# Schwarz contraction factor with Debye screening

## Statement

Let two overlapping half-spaces, $\Omega_1=\{x<d\}$ and $\Omega_2=\{x>0\}$ with $d>0$, share the linearised Poisson equation

$$-\nabla^2\psi+\frac{\psi}{L_D^2}=\frac{\rho_{\rm ext}}{\varepsilon},\qquad L_D=\sqrt{\frac{\varepsilon k_BT}{q^2N_D}} .$$

One full sweep of the alternating Schwarz method solves once in $\Omega_1$ and then once in $\Omega_2$, and each solve takes its Dirichlet value from the latest solution in the other half-space. A full sweep multiplies the interface error of transverse wavenumber $k$ by

$$\boxed{\;\rho(k)=\exp\!\left(-2d\sqrt{k^2+\frac{1}{L_D^2}}\right)\;}$$

In the root-mean-square sense over the interface, every error shrinks per sweep at least by the factor $\rho(0)=e^{-2d/L_D}<1$.

## Premises and conventions

1. The semiconductor is uniform and n-type, with permittivity $\varepsilon$ and fully ionised donors of density $N_D$. Holes are left out of the charge. SI units are used, and $q>0$ is the elementary charge.
2. Electrons follow Boltzmann statistics with a fixed, uniform quasi-Fermi level. With $\psi$ the potential measured from its neutral value, $n=N_D\,e^{\psi/V_T}$, where $V_T=k_BT/q$.
3. The Poisson equation is linearised about $\psi=0$. The additional charge density $\rho_{\rm ext}$ is prescribed.
4. The linear equation has a solution $\psi$ on the whole space, and this is the solution sought.
5. The position along the interfaces is $\mathbf r=(y,z)$. The transverse Fourier transform is $\hat g(\mathbf k)=\int g(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^2r$, and $k=|\mathbf k|$.
6. The initial interface error is square-integrable over the plane. Each subdomain solve selects the solution whose error is square-integrable over its half-space.
7. Each subdomain problem is solved without algebraic error.

## Proof

### Step 1: the screened equation

By premises 1 and 2, the Poisson equation reads

$$-\varepsilon\nabla^2\psi=qN_D\left(1-e^{\psi/V_T}\right)+\rho_{\rm ext}.$$

The derivative of $1-e^{\psi/V_T}$ at $\psi=0$ is $-1/V_T$, and the function itself vanishes there. To first order the equation is therefore

$$-\varepsilon\nabla^2\psi=-\frac{qN_D}{V_T}\,\psi+\rho_{\rm ext}.$$

Division by $\varepsilon$ gives the stated equation, with

$$\frac{1}{L_D^2}=\frac{qN_D}{\varepsilon V_T}=\frac{q^2N_D}{\varepsilon k_BT}.$$

### Step 2: the equations for the errors

Let $\psi_1^{n}$ and $\psi_2^{n}$ be the subdomain solutions after sweep $n$. Sweep $n+1$ solves the screened equation in $\Omega_1$ with

$$\psi_1^{n+1}(d,\mathbf r)=\psi_2^{n}(d,\mathbf r),$$

and then in $\Omega_2$ with

$$\psi_2^{n+1}(0,\mathbf r)=\psi_1^{n+1}(0,\mathbf r).$$

For the first solve, a guess takes the place of $\psi_2^0(d,\mathbf r)$.

Define the errors $e_i^n=\psi_i^n-\psi$. The solution $\psi$ obeys the same equation with the same source in both half-spaces, so subtraction removes $\rho_{\rm ext}$:

$$\nabla^2e_i^{n+1}=\frac{e_i^{n+1}}{L_D^2}.$$

Since $\psi$ is single-valued in the overlap, the errors inherit the transmission conditions:

$$e_1^{n+1}(d,\mathbf r)=g^n(\mathbf r),\qquad e_2^{n+1}(0,\mathbf r)=e_1^{n+1}(0,\mathbf r).$$

Here $g^n$ is the error on the plane $x=d$ after sweep $n$, and $g^0$ is the error of the guess.

### Step 3: separation into transverse modes

The coefficients do not depend on $\mathbf r$, so the Fourier transform turns the transverse part of the Laplacian into multiplication by $-k^2$. Each mode then obeys an ordinary differential equation:

$$\frac{d^2\hat e_i}{dx^2}=\lambda^2\hat e_i,\qquad \lambda(k)=\sqrt{k^2+\frac1{L_D^2}} .$$

Its general solution is $a\,e^{\lambda x}+b\,e^{-\lambda x}$. Because $\lambda\ge1/L_D>0$, one exponential grows and the other decays towards the far end of each half-space. Premise 6 removes the growing one.

### Step 4: the solve in $\Omega_1$

The far end of $\Omega_1$ is $x\to-\infty$, so $e^{\lambda x}$ remains. The condition at $x=d$ fixes its amplitude:

$$\hat e_1^{\,n+1}(x,\mathbf k)=\hat g^n(\mathbf k)\,e^{\lambda(x-d)} .$$

On the plane $x=0$, which supplies the next boundary value, this gives

$$\hat e_1^{\,n+1}(0,\mathbf k)=e^{-\lambda d}\,\hat g^n(\mathbf k).$$

### Step 5: the solve in $\Omega_2$

The far end of $\Omega_2$ is $x\to+\infty$, so $e^{-\lambda x}$ remains. With the boundary value from Step 4,

$$\hat e_2^{\,n+1}(x,\mathbf k)=e^{-\lambda d}\,\hat g^n(\mathbf k)\,e^{-\lambda x}.$$

Evaluation at $x=d$ closes the sweep:

$$\hat g^{\,n+1}(\mathbf k)=e^{-2\lambda d}\,\hat g^{\,n}(\mathbf k)=\rho(k)\,\hat g^{\,n}(\mathbf k).$$

The two solves contribute one factor $e^{-\lambda d}$ each. The error on the plane $x=0$ equals $e^{-\lambda d}\hat g^n$ in sweep $n+1$, so from one sweep to the next it also changes by $\rho(k)$.

Both error fields satisfy premise 6. The integral of $e^{-2\lambda s}$ over the distance $s\ge0$ from the boundary is $1/(2\lambda)\le L_D/2$, so a square-integrable boundary error gives a square-integrable field.

### Step 6: the bound for all modes together

Let $\|g\|^2=\int|g|^2\,d^2r$. Parseval's theorem and the decrease of $\rho$ with $k$ give

$$\|g^{N}\|^2=\int\rho(k)^{2N}\,|\hat g^0(\mathbf k)|^2\,\frac{d^2k}{(2\pi)^2}\le\rho(0)^{2N}\,\|g^0\|^2 .$$

Hence $\|g^N\|\le e^{-2Nd/L_D}\|g^0\|$, and the iteration converges.

The constant cannot be lowered. If $\hat g^0$ vanishes outside $k<\delta$, then $\|g^N\|\ge\rho(\delta)^N\|g^0\|$, and $\rho(\delta)$ tends to $\rho(0)$ as $\delta\to0$. This completes the proof. $\blacksquare$

## Consequences

**Number of sweeps.** A reduction of every initial error to a fraction $\tau<1$ is guaranteed when $e^{-2Nd/L_D}\le\tau$. The smallest such number of sweeps is

$$N=\left\lceil\frac{L_D}{2d}\ln\frac1\tau\right\rceil .$$

A smaller $N$ has $\rho(0)^N>\tau$, and by Step 6 a sufficiently long-waved initial error then misses the target.

**Role of screening.** For $L_D\to\infty$ at fixed $k$, the factor becomes $e^{-2kd}$, which approaches 1 as $k\to0$. Without screening there is thus no common contraction factor below 1 for all modes. With screening, the exponent gains

$$2d(\lambda-k)=\frac{2d}{L_D^2\,(\lambda+k)} .$$

This gain falls as $k$ rises, so screening accelerates long-waved errors the most.

**Mesh version.** Replace the second derivative in $x$ by the central difference on planes $x_j=jh$, keep the transverse derivatives continuous, and let $d=mh$ with a whole number $m\ge1$. Each mode obeys

$$\hat e_{j+1}-2\hat e_j+\hat e_{j-1}=\lambda^2h^2\,\hat e_j .$$

The trial solution $e^{\pm j\theta}$ requires $2\cosh\theta-2=4\sinh^2(\theta/2)=\lambda^2h^2$, so

$$\theta=2\,\operatorname{arsinh}\frac{\lambda h}{2}.$$

The decaying solution is again selected on each side. Each solve carries the error across $m$ mesh intervals, and the full sweep has the factor

$$\rho_h(k)=e^{-2m\theta}=\exp\!\left(-\frac{4d}{h}\operatorname{arsinh}\frac{\lambda h}{2}\right).$$

The derivative of $\operatorname{arsinh}s$ is $1/\sqrt{1+s^2}<1$ for $s>0$, which implies $\operatorname{arsinh}s<s$. Therefore $\rho_h(k)>\rho(k)$: at equal overlap, the mesh equation contracts more slowly. As $h\to0$ at fixed $d$, $\theta/h\to\lambda$ and $\rho_h\to\rho$.

## Numerical illustration

Consider a silicon substrate with donor density 10¹⁵ cm⁻³ at 300 K, split into two half-spaces with an overlap of 50 nm. The static dielectric constant is 11.7 (compiled value, Ioffe Institute), and $\varepsilon$ is this number times the vacuum permittivity. The screening length is

$L_D$ = 129 nm.

The table gives the factors per full sweep for a uniform error and for two transverse wavelengths $\Lambda=2\pi/k$. The mesh column uses a spacing of 25 nm.

| $\Lambda$ | $\rho(k)$ | $\rho_h(k)$ | Unscreened, $e^{-2kd}$ |
|---|---:|---:|---:|
| infinite ($k=0$) | 0.4614 | 0.4620 | 1 |
| 1000 nm | 0.3692 | 0.3701 | 0.5335 |
| 200 nm | 0.03934 | 0.04272 | 0.04321 |

For the continuous equation, a guaranteed reduction of the root-mean-square interface error to the fraction 10⁻⁶ takes $N$ = 18 full sweeps, that is, 36 subdomain solves.

The gap between the screened and unscreened factors is widest at $k=0$ and narrows as $k$ grows. Both curves belong to the continuous equation and are plotted against the transverse wavenumber for an overlap of 50 nm, with the donor density held at 10¹⁵ cm⁻³ and the temperature at 300 K in the screened case. As $k\to0$ the unscreened factor rises to 1, while the screened one levels off at $\rho(0)$ = 0.461.

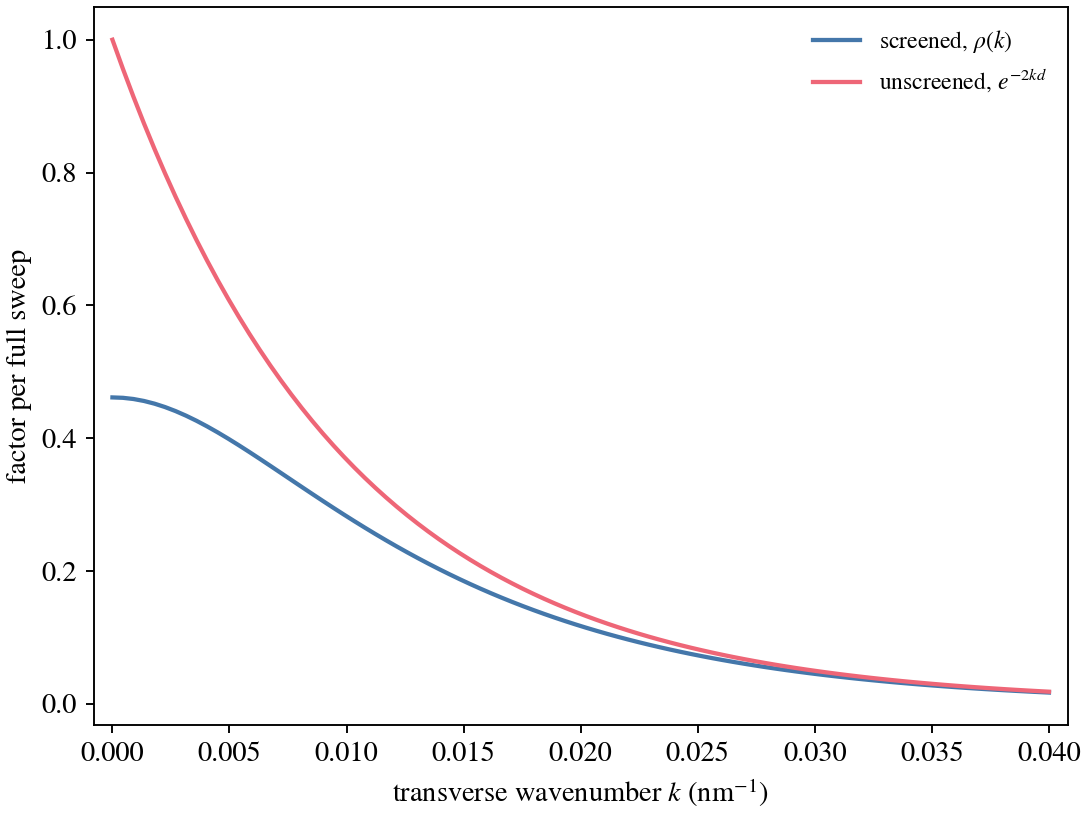

